# Splitting the diffraction pattern of a molten 1:1 salt into number and charge parts

**Question.** I want to interpret diffraction from molten CuCl and AgBr. Suppose the cations and anions have different structure, so that $S_{++}\neq S_{--}$. How does the coherent intensity split into number and charge contributions, what marks charge order, and does a charge-order peak have to appear as a peak in the measured intensity?

---

**Answer.** The intensity has a number term, a charge term and a cross term. The cross term is proportional to $S_{++}-S_{--}$, and it can decide whether charge order appears as a peak or as a trough. The five problems below build this up and end with the two melts.

**Conventions.** The liquid is homogeneous and isotropic, with $N$ ions, half of them cations. For wave vectors $\mathbf k\neq 0$,

$$\rho_a(\mathbf k)=\sum_{j\in a}e^{-i\mathbf k\cdot\mathbf r_j},\qquad S_{ab}(k)=\frac{\langle\rho_a\rho_b^*\rangle}{\sqrt{N_aN_b}}=\frac{2}{N}\langle\rho_a\rho_b^*\rangle,\qquad a,b=\pm .$$

Uncorrelated ions have $S_{ab}=\delta_{ab}$. The charge labels are the formal $+1$ and $-1$. Scattering is single and static, with real coherent scattering lengths $b_+$ and $b_-$.

## Problem 1: from ions to number and charge

Let $\rho_N=\rho_++\rho_-$, $\rho_Z=\rho_+-\rho_-$ and $S_{XY}=\langle\rho_X\rho_Y^*\rangle/N$ for $X,Y=N,Z$. Express these functions through $S_{++}$, $S_{--}$ and $S_{+-}$.

**Solution.** Complex conjugation turns $\langle\rho_+\rho_-^*\rangle$ into its value at $-\mathbf k$. Isotropy makes the two equal, so the average is real. Each average $\langle\rho_a\rho_b^*\rangle$ equals $NS_{ab}/2$. Expanding the products gives

$$S_{NN}=\tfrac12(S_{++}+S_{--}+2S_{+-}),\qquad S_{ZZ}=\tfrac12(S_{++}+S_{--}-2S_{+-}).$$

In $\langle\rho_N\rho_Z^*\rangle$ the two unlike-ion terms have opposite signs and cancel:

$$S_{NZ}=\tfrac12(S_{++}-S_{--}).$$

Number and charge fluctuations are therefore correlated at each $k$ where the two like-ion functions differ.

## Problem 2: the intensity

Find the coherent intensity per ion, $I=\langle|b_+\rho_++b_-\rho_-|^2\rangle/N$, in terms of these functions.

**Solution.** Put $b=(b_++b_-)/2$ and $d=(b_+-b_-)/2$, so that $b_\pm=b\pm d$. The scattering amplitude becomes

$$b_+\rho_++b_-\rho_-=b\,\rho_N+d\,\rho_Z .$$

Squaring, averaging and dividing by $N$ gives

$$\boxed{I=b^2S_{NN}+2bd\,S_{NZ}+d^2S_{ZZ}}$$

Two special cases follow:

- If $b_+=b_-$, then $d=0$ and $I=b^2S_{NN}$. The terms in $S_{ZZ}$ and $S_{NZ}$ drop out.
- If $b_+=-b_-$, then $b=0$ and $I=d^2S_{ZZ}$. The terms in $S_{NN}$ and $S_{NZ}$ drop out.

## Problem 3: what marks charge order?

Call a peak in $S_{ZZ}$ a charge-order peak. In an interval around $k_0$, assume that one feature is shared by all partial functions:

$$S_{ab}(k)=\delta_{ab}+A_{ab}\,g(k),\qquad 0\le g\le1,$$

where $g$ has a single maximum, $g(k_0)=1$. Which amplitudes $A_{ab}$ give a charge-order peak?

**Solution.** Problem 1 gives

$$S_{ZZ}=1+A_{ZZ}\,g,\qquad A_{ZZ}=\tfrac12(A_{++}+A_{--}-2A_{+-}).$$

The condition is $A_{ZZ}>0$, or $A_{++}+A_{--}>2A_{+-}$. Peaks in both like-ion functions with a trough in $S_{+-}$ satisfy it. So does a flat cation function, $A_{++}=0$, if $A_{--}>0$ and $A_{+-}<0$. Charge order thus does not require a peak in both like-ion functions.

The amplitudes are constrained. Since $\langle|c_+\rho_++c_-\rho_-|^2\rangle\ge0$ for all $c_\pm$, the partial functions obey $S_{+-}^2\le S_{++}S_{--}$.

## Problem 4: peak or trough in the intensity?

Keep $b_->0$ fixed and write $x=b_+/b_-$ and $J=I/b_-^2$. Take $A_{++}\ge0$, $A_{--}>0$, $A_{+-}<0$ and $A_{+-}^2>A_{++}A_{--}$. For which $x\ge0$ does the charge-order peak first stop being a peak in $J$?

**Solution.** In terms of the partial functions,

$$J(x)=\tfrac12\left(x^2S_{++}+2xS_{+-}+S_{--}\right)=\tfrac12(1+x^2)+\Gamma(x)\,g(k),$$

$$\Gamma(x)=\tfrac12\left(A_{++}x^2+2A_{+-}x+A_{--}\right).$$

The intensity has a peak at $k_0$ if $\Gamma>0$ and a trough if $\Gamma<0$. At $x=0$, $\Gamma=A_{--}/2>0$. The first zero, written so that it also holds for $A_{++}=0$, is

$$x^*=\frac{A_{--}}{-A_{+-}+\sqrt{A_{+-}^2-A_{++}A_{--}}}.$$

This zero is simple, so $\Gamma$ changes sign there. Just above $x^*$, the same charge order produces a trough.

## Problem 5: molten CuCl and AgBr

Treat each melt as a model with the single feature of Problem 3. For each salt, three samples differ in cation isotopes alone and have the assumed ratios $x=\tfrac12,1,\tfrac32$. The made-up readings of $J$ at $k_0$ are:

| Model melt | $J_1$ ($x=\tfrac12$) | $J_2$ ($x=1$) | $J_3$ ($x=\tfrac32$) |
|---|---|---|---|
| CuCl | 0.825 | 0.9 | 1.225 |
| AgBr | 0.7125 | 0.85 | 1.3125 |

Find the number-charge functions at $k_0$, and explain how charge order appears in the intensity.

**Solution.** *Step 1: invert the readings.* Assume classical statistics and interactions that do not depend on the isotope. At equal temperature and density, the ionic masses then drop out of the distribution of positions, and the three samples share the same $S_{ab}$. Hence $J(x)$ is one parabola through three known points.

By Problem 2, $J(1)=S_{NN}$ and $J(-1)=S_{ZZ}$. The formula for $J(x)$ also gives $J(0)=S_{--}/2$, and its second difference gives $S_{++}$. Quadratic interpolation yields

$$S_{NN}=J_2,\qquad S_{ZZ}=10J_1-15J_2+6J_3,$$

$$S_{++}=4(J_1-2J_2+J_3),\qquad S_{--}=2(3J_1-3J_2+J_3),$$

and $S_{+-}=(S_{NN}-S_{ZZ})/2$. The results at $k_0$ are:

| Model melt | $S_{++}$ | $S_{--}$ | $S_{+-}$ | $S_{NN}$ | $S_{NZ}$ | $S_{ZZ}$ | $x^*$ |
|---|---|---|---|---|---|---|---|
| CuCl | 1 | 2 | −0.600 | 0.900 | −0.500 | 2.10 | 0.833 |
| AgBr | 1.30 | 1.80 | −0.700 | 0.850 | −0.250 | 2.25 | 0.667 |

Both rows satisfy $S_{+-}^2<S_{++}S_{--}$.

*Step 2: identify charge order.* Both melts have $S_{ZZ}>1$, hence a charge-order peak. In the CuCl model $S_{++}=1$, so the cation function is flat. The peak comes from the anion function and the trough in $S_{+-}$. In the AgBr model both like-ion functions peak, the anion one more strongly.

*Step 3: check the error.* Let the readings have independent errors with an assumed standard deviation of 0.001. The coefficients $10,-15,6$ multiply this by $\sqrt{10^2+15^2+6^2}=19$, so $S_{ZZ}$ has a standard deviation of 0.019. In both melts this is less than a tenth of $S_{ZZ}-1$.

*Step 4: return to the intensity.* For $x=\tfrac12$, $b/b_-=\tfrac34$ and $d/b_-=-\tfrac14$. Subtracting the uncorrelated value $\tfrac12(1+x^2)=\tfrac58$ leaves

$$J_1-\tfrac58=\tfrac{9}{16}(S_{NN}-1)-\tfrac38S_{NZ}+\tfrac1{16}(S_{ZZ}-1).$$

| Model melt | Number term | Cross term | Charge term | Sum |
|---|---|---|---|---|
| CuCl | −0.0563 | 0.188 | 0.0688 | 0.200 |
| AgBr | −0.0844 | 0.0938 | 0.0781 | 0.0875 |

Both sums are positive, so this sample shows a peak. The cross term is the largest positive contribution in each melt. Without it, the AgBr sum would be negative and the predicted peak would become a trough.

For $x=1$ and $x=\tfrac32$, both melts have readings below the uncorrelated values $1$ and $\tfrac{13}{8}$. **The same charge order therefore gives a peak in the first sample and a trough in the other two.** In these models, charge order is identified by the peak in the extracted $S_{ZZ}$, whatever the sign of the feature in a single diffraction pattern.

Both curves cross zero between the first sample and the second, where the peak in the intensity turns into a trough. Plotted is $\Gamma(x)=J-\tfrac12(1+x^2)$ at $k_0$ against the ratio $x$, with the partial functions of each melt held at their extracted values. The points are the three readings for each melt, less their uncorrelated values.

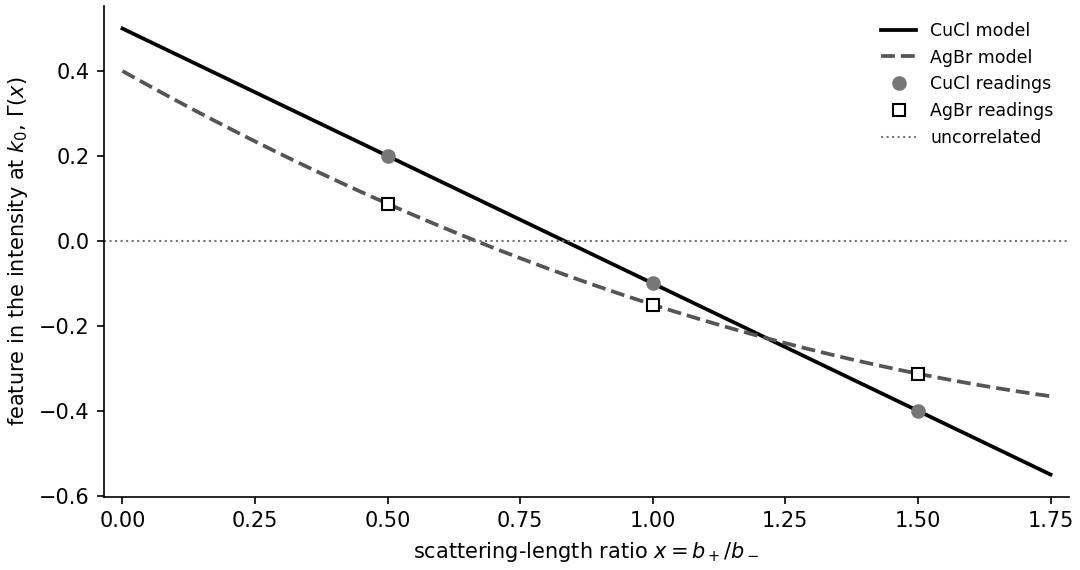

